\section*{Comments in the margin of the coupled thermoelastic wave}

\begin{quote}
A longitudinal plane wave in a heat-conducting solid sees the modulus
\begin{equation}
M(\omega,q)=M_T+\frac{M_S-M_T}{1+iDq^2/\omega},\qquad
M_S-M_T=\frac{T_0\beta^2}{c_\varepsilon},\qquad D=\frac{k}{c_\varepsilon}.
\label{M}
\end{equation}
It is adiabatic for $\omega\ll\omega^*=v^2/D$, where its amplitude decays at the rate
\begin{equation}
a=\frac{\omega^2D\,(M_S-M_T)}{2M_Sv^3},\qquad v=\sqrt{M_S/\rho},
\label{a}
\end{equation}
and isothermal for $\omega\gg\omega^*$. Transverse waves are uncoupled.
\end{quote}

\paragraph{Beside ``sees the modulus'': where the denominator comes from.}
The solid is an infinite, homogeneous cubic crystal, and the wave runs along $[100]$ with displacement $u(x,t)$ along $x$. Strains and the temperature change $\theta$ are small, and heat obeys Fourier's law with conductivity $k$. Here $T_0$ is the rest temperature, $\rho$ the density, $c_\varepsilon$ the heat capacity per volume at constant strain, and $M_T$ the isothermal $C_{11}$. Stress $\sigma$ and entropy density $s$ (counted from rest) derive from one free energy, so the same $\beta$ stands in both:
\begin{equation}
\sigma=M_T\,\partial_xu-\beta\theta,\qquad
s=\beta\,\partial_xu+c_\varepsilon\theta/T_0 .
\end{equation}
Momentum balance and $T_0\partial_ts=k\,\partial_x^2\theta$ give
\begin{equation}
\rho\,\partial_t^2u=M_T\,\partial_x^2u-\beta\,\partial_x\theta,\qquad
c_\varepsilon\partial_t\theta+T_0\beta\,\partial_t\partial_xu=k\,\partial_x^2\theta .
\end{equation}
All fields vary as $e^{i(qx-\omega t)}$, with real $\omega$ and complex $q$. With $\varepsilon=iqu$, the heat equation yields
\begin{equation}
\theta=-\frac{T_0\beta}{c_\varepsilon}\,\frac{\varepsilon}{1+iDq^2/\omega}.
\label{theta}
\end{equation}
Inserting this into $\sigma$ gives \eqref{M}, and momentum balance becomes $\rho\omega^2=M(\omega,q)\,q^2$. The opposite time convention, $e^{i(\omega t-qx)}$, would change the sign of $i$ in \eqref{M}.

\paragraph{Beside ``adiabatic for $\omega\ll\omega^*$'': why the slow wave is the adiabatic one.}
A period offers a time of order $1/\omega$, which shrinks as $1/\omega$. Heat must cross a distance of order $1/q$, which takes a time $1/(Dq^2)$, and this shrinks as $1/\omega^2$. Raising the frequency therefore shortens the time heat needs to pass between crest and trough by a larger factor than it shortens the period. The ratio of the two times is $Dq^2/\omega\approx\omega D/v^2=\omega/\omega^*$.

\paragraph{Beside ``$M(\omega,q)$'': the modulus contains the unknown $q$.}
Put $x=\omega/\omega^*$, $y=q^2v^2/\omega^2$ and $\delta=(M_S-M_T)/M_S$; from here on $x$ is this ratio. The dispersion relation is then quadratic in $y$:
\begin{equation}
ix(1-\delta)y^2+(1-ix)y-1=0 .
\end{equation}
The root that tends to $y=1$ as $\delta\to0$ is the acoustic wave,
\begin{equation}
y=\frac{2}{1-ix+\sqrt{(1+ix)^2-4ix\delta}} ,
\label{root}
\end{equation}
with the square root of positive real part and $\delta<1/2$. The other root tends to $q^2=i\omega/D$, a diffusive thermal wave. The acoustic decay rate and phase velocity are
\begin{equation}
a=\frac{\omega}{v}\,\mathrm{Im}\sqrt y,\qquad v_{\rm ph}=\frac{v}{\mathrm{Re}\sqrt y}.
\label{exact}
\end{equation}
For small $x$, $\sqrt y=1+i\delta x/2+\dots$, which reproduces \eqref{a}. For large $x$,
\begin{equation}
\sqrt y=\frac{1}{\sqrt{1-\delta}}\left(1+\frac{i\delta}{2x}+\dots\right),\qquad
a\to a_\infty=\frac{v\,\delta}{2D\sqrt{1-\delta}} .
\label{high}
\end{equation}
The isothermal wave is thus damped at a rate independent of frequency.

\paragraph{Beside ``decays at the rate'': the damping is the entropy produced by heat flow.}
Conduction dissipates the mean power $P=kq^2|\theta|^2/(2T_0)$ per volume. In the adiabatic regime the wave carries the energy flux $J=M_Sv|\varepsilon|^2/2$. Energy decays at twice the amplitude rate, so $a=P/(2J)$. There \eqref{theta} gives $|\theta|=T_0\beta|\varepsilon|/c_\varepsilon$, and $q=\omega/v$ leads back to \eqref{a}.

\paragraph{Between the two regimes: the sign of a response can turn.}
To first order in $\delta$ the root gives
\begin{equation}
a=\frac{\omega\delta}{2v}\,\frac{x}{1+x^2},\qquad
\frac{\partial\ln a}{\partial\ln k}=\frac{1-x^2}{1+x^2},\qquad
\frac{\partial\ln a}{\partial\ln\omega}=\frac{2}{1+x^2}.
\label{resp}
\end{equation}
More conductivity raises the damping below $\omega^*$ and lowers it above.

\paragraph{Beside ``transverse waves are uncoupled'': the condition.}
In a cubic crystal the thermal stress is $-\beta\theta$ times the unit tensor, so the strain enters $s$ through $\nabla\cdot\mathbf u$ alone. A wave along $[100]$ polarised along $[010]$ has $\nabla\cdot\mathbf u=0$. It produces no $\theta$, and its modulus is $C_{44}$ at every $\omega$ in this theory.

\paragraph{Beside ``$M_S-M_T$'': from tabulated constants to $\beta$ and $c_\varepsilon$.}
Adiabatic strain adds $(T_0\beta^2/c_\varepsilon)\nabla\cdot\mathbf u$ to each normal stress, so the bulk modulus $K=(C_{11}+2C_{12})/3$ rises by the same amount as $C_{11}$. With linear expansion $\alpha$, $\beta=3\alpha K_T$. Free expansion gives the heat capacity at zero stress, $c_\sigma=c_\varepsilon+9\alpha^2T_0K_T$. Eliminating $c_\varepsilon$,
\begin{equation}
K_T=\frac{K_S}{1+9\alpha^2T_0K_S/c_\sigma},\qquad
c_\varepsilon=c_\sigma\frac{K_T}{K_S}.
\end{equation}

\section*{A question of response: copper at 1 GHz}

The compiled room-temperature constants of copper are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa (Blaschke), and $\alpha=$ 16.5 ppm/K (Kaye and Laby Online). The constants are assumed to be adiabatic. The model further assumes $\rho=$ 9000 kg/m$^3$, $c_\sigma=$ 3.4 J/(cm$^3$\,K) and $k=$ 400 W/(m\,K), at $T_0=$ 293 K. Fourier's law and continuum elasticity are premises at every frequency used.

These inputs give $M_S-M_T=$ 3.85 GPa, $\delta=$ 0.0229, $v=$ 4320 m/s, $D=$ 121 mm$^2$/s and $\omega^*/2\pi=$ 24.6 GHz. At 1 GHz, $x=$ 0.0407, and \eqref{a} gives $a=$ 0.675 per mm.

\textbf{Question.} How does the decay rate $a$ respond to each change below? Apart from the named quantity, $M_T,\beta,c_\varepsilon,k,\rho,T_0$ and $\omega$ keep their values.
\begin{enumerate}
\item $k$ is halved.
\item The frequency is doubled.
\item $c_\varepsilon$ is doubled.
\item $T_0$ is multiplied by 1.1.
\item The frequency is raised to 1000 GHz.
\item At 1000 GHz, $k$ is halved.
\item The polarisation is turned from $[100]$ to $[010]$.
\end{enumerate}

\paragraph{First by reasoning.}
Fix the strain amplitude and ask how much power the heat flow dissipates, $P\propto k\,q^2|\theta|^2/T_0$.

\emph{1.} Far below $\omega^*$ the strain sets $\theta$, almost independently of $k$. Half the conductivity passes half the heat down the same gradient, so $a$ falls to one half.

\emph{2.} The swing of $\theta$ stays the same over half the wavelength. The gradient doubles, its square quadruples, and $a$ rises fourfold.

\emph{3.} The same compression now warms the solid half as much, so $P$ falls to one quarter. The adiabatic stiffening $M_S-M_T$ also halves; the softer wave carries less energy flux and has a larger $q$. Hence $a$ stays somewhat above one quarter.

\emph{4.} $|\theta|$ grows as $T_0$, so $P$ grows as $T_0$. Now $M_S$ rises and holds the gain back: differentiating \eqref{a} at fixed $M_T$ gives
\begin{equation}
\frac{\partial\ln a}{\partial\ln T_0}=1-\frac52\,\delta .
\end{equation}
The decay rate rises, but less than in proportion.

\emph{5.} The wave crosses $\omega^*$, so the square law cannot be continued. Damping rises towards the plateau \eqref{high}, by the factor
\begin{equation}
\frac{a_\infty}{a}=\frac{1}{x^2\sqrt{1-\delta}},
\end{equation}
with $x$ taken at 1 GHz. The speed falls from $\sqrt{M_S/\rho}$ to $\sqrt{M_T/\rho}$.

\emph{6.} Far above $\omega^*$ nearly all the heat released in each period flows away within it. The strain thus nearly fixes the flow, and half the conductivity needs twice the gradient. With $P\propto k(q|\theta|)^2$ the factor is $\frac12\times4=2$: the change that lowered the damping in case 1 raises it here.

\emph{7.} No volume change, no heating, no thermoelastic damping.

Reversing the sign of $\beta$ would change none of these answers, since $\beta$ enters \eqref{M} squared.

\paragraph{Then by calculation.}
The last column evaluates \eqref{root} and \eqref{exact} with the changed parameters. Each factor is the new $a$ over the old one; the old one belongs to 1 GHz except in case 6.

\begin{center}
\begin{tabular}{llll}
Case & Change & Reasoned factor & Factor from the root\\ \hline
1 & $k$ halved & $1/2$ & 0.5006\\
2 & frequency doubled & 4 & 3.982\\
3 & $c_\varepsilon$ doubled & 0.2573 & 0.2576\\
4 & $T_0$ times 1.1 & 1.094 & 1.094\\
5 & 1 to 1000 GHz & 611.5 & 612.1\\
6 & $k$ halved at 1000 GHz & 2 & 1.997\\
7 & polarisation $[010]$ & 0 & 0 (uncoupled)
\end{tabular}
\end{center}

The reasoned entries of cases 3 and 4 are ratios of \eqref{a}, with the change of $M_S$ included. In case 7 the acoustic root is replaced by $\rho\omega^2=C_{44}q^2$, whose $q$ is real; the speed is 2900 m/s.

In case 5 the square law alone would have predicted a factor 1.0 × 10⁶. The phase velocity drops from 4324 m/s to 4275 m/s, in the ratio $\sqrt{1-\delta}$ that the two moduli require.

\paragraph{Beside cases 1 and 6: one formula, two signs.}
At 1 GHz the middle expression of \eqref{resp} equals 0.9967; at 1000 GHz it equals −0.9988. A small fractional loss of conductivity lowers $a$ by nearly the same fraction in the first case and raises it by nearly the same fraction in the second. To first order in $\delta$, the response vanishes at $\omega=\omega^*$.

Frequency runs from 1 to 1000 GHz in the plot of the copper decay rate $a$, evaluated from \eqref{root} and \eqref{exact} for $k=$ 400 W/(m\,K) and for half that value, with $M_T,\beta,c_\varepsilon,\rho$ and $T_0$ held fixed. Both curves rise steeply at first and then level off, the one for halved $k$ starting lower and ending higher. They cross somewhat above the marked $\omega^*$ of the full $k$, because halving is not a small change.

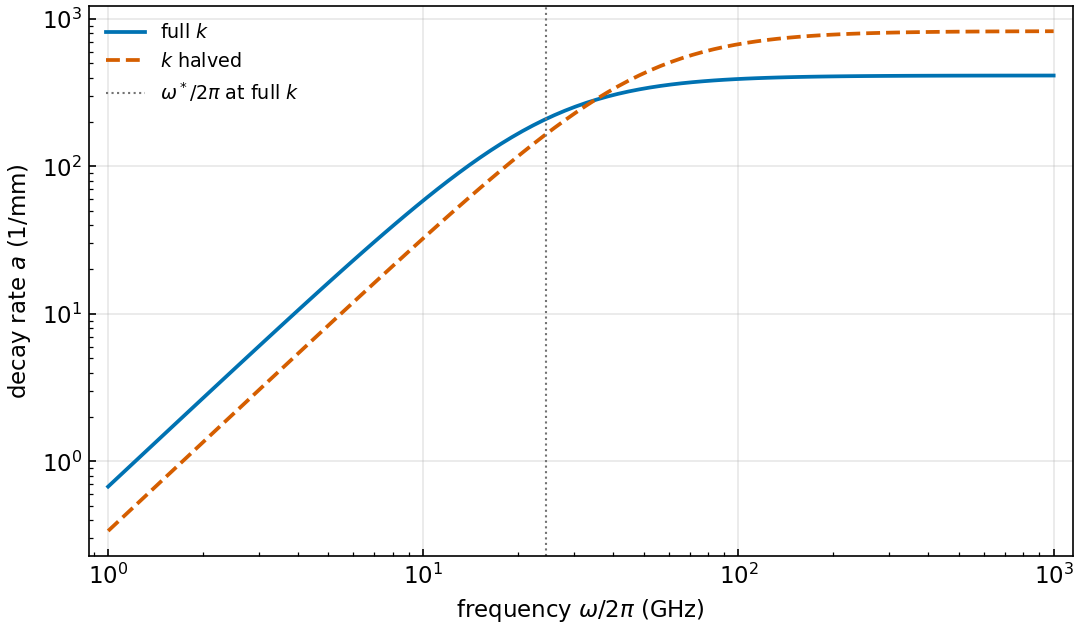

